# Solution key: a thin GaAs base in high injection

**Question.** A lightly doped GaAs double heterostructure has thickness $W$ = 2 µm, donor density 10¹⁴ cm⁻³ and two identical interfaces. Uniform light holds it in steady state at open circuit and 300 K. Exercise readings of $y=1/\tau_\text{eff}-C_a\,\delta n^2$, the Auger-corrected inverse lifetime, are:

| $\delta n$ (cm⁻³) | $y$ (s⁻¹) |
|---|---|
| 10¹⁶ | 5 × 10⁶ |
| 3 × 10¹⁶ | 1.3 × 10⁷ |

Find the local ideality factors and the saturation current density $J_{0s}$ of **each** interface.

**Premises.**
- The quasi-Fermi levels are flat and $qV$ apart, Boltzmann statistics hold, and $n=p=\delta n$ far exceeds the doping and $n_i$.
- Each interface draws $J_{0s}(np/n_i^2-1)$.
- For bulk defects, $\delta n$ also far exceeds the Shockley–Read–Hall densities $n_1$ and $p_1$.
- By definition $\tau_\text{eff}=qW\delta n/J$, with $J$ the total recombination current density.

**Data.** The gap is 1.42 eV (compiled value, Wing 2021). Assumed model parameters are $\sqrt{N_cN_v}$ = 2 × 10¹⁸ cm⁻³ and a radiative coefficient $B$ = 2 × 10⁻¹⁰ cm³/s. Hence $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$ = 2.36 × 10⁶ cm⁻³.

## Attempt (WRONG)

"The surface current is

$$J_\text{surf}=J_{0s}\,\delta n^2/n_i^2 ,$$

so $y$ has slope $s=B+J_{0s}/(qn_i^2W)$. The readings give $s$ = 4.00 × 10⁻¹⁰ cm³/s, and therefore $J_{0s}=qn_i^2W(s-B)$ = 3.58 × 10⁻²⁰ A/cm²."

## Symptom

Divide the slab at its mid-plane. By symmetry no net carrier flux crosses there, so each half, with thickness $W/2$ and one interface, must have the same $\tau_\text{eff}$ as the whole. The half's surface rate is

$$\frac{J_{0s}\,\delta n}{qn_i^2(W/2)}=\frac{2J_{0s}\,\delta n}{qn_i^2W},$$

twice the attempt's term for the whole slab.

## Faulty line

The line for $J_\text{surf}$ counts one interface, although $J_{0s}$ was defined per interface and there are two.

## Mended derivation

Flat quasi-Fermi levels give $np=n_i^2e^{qV/kT}$, so

$$\delta n=n_ie^{qV/2kT}.$$

Bulk defects recombine at the rate $\delta n/(\tau_n+\tau_p)$. Adding the radiative and Auger rates and **both** interfaces gives

$$J=\frac{qW\delta n}{\tau_n+\tau_p}+\left(qWB+\frac{2J_{0s}}{n_i^2}\right)\delta n^2+qWC_a\,\delta n^3 .$$

Call the three terms $J_1,J_2,J_3$. Since $J_k\propto e^{kqV/2kT}$, the local ideality factor is

$$m=\frac{q}{kT}\frac{dV}{d\ln J}=\frac{2(J_1+J_2+J_3)}{J_1+2J_2+3J_3}.$$

It tends to **2, 1 and 2/3** when the first, second or third term dominates. The slip changes a coefficient and no power of $\delta n$, so these limits survive it.

Dividing $J$ by $qW\delta n$ and subtracting the Auger term gives

$$y=\frac{1}{\tau_n+\tau_p}+\left(B+\frac{2J_{0s}}{qn_i^2W}\right)\delta n .$$

Therefore

$$J_{0s}=\tfrac12\,qn_i^2W(s-B)$$

= **1.79 × 10⁻²⁰ A/cm²** per interface, for the assumed parameters.

## Size of the error

The attempt's $J_{0s}$ is too large by a factor of 2.0. Assigned to both interfaces, it predicts $y$ = 1.90 × 10⁷ s⁻¹ at the higher density, which is 1.46 times the reading. The mended value returns the reading itself.

The two lines separate steadily as $\delta n$ grows: the mended one passes through both readings, and the attempt's runs above them. They show $y$ against $\delta n$ with each value of $J_{0s}$ assigned to both interfaces, for fixed $W$ = 2 µm, $B$ = 2 × 10⁻¹⁰ cm³/s and a common intercept $1/(\tau_n+\tau_p)$ = 1.00 × 10⁶ s⁻¹.

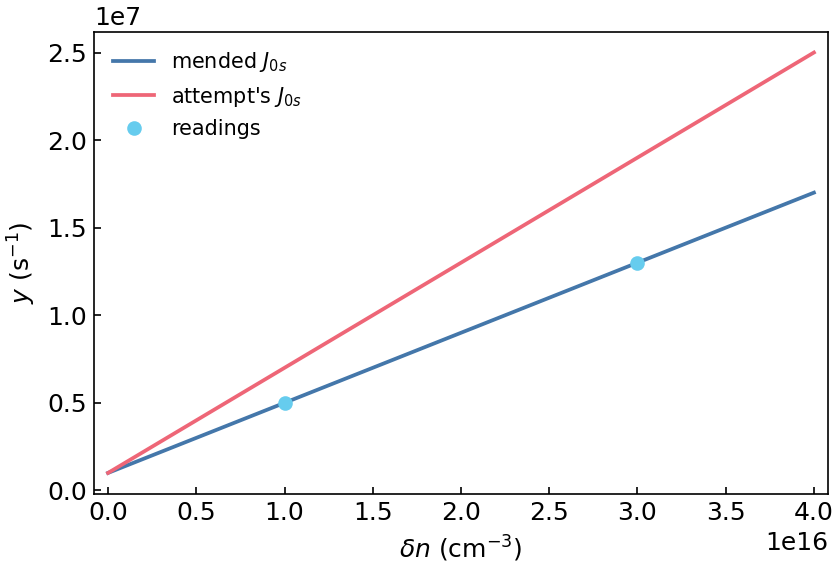

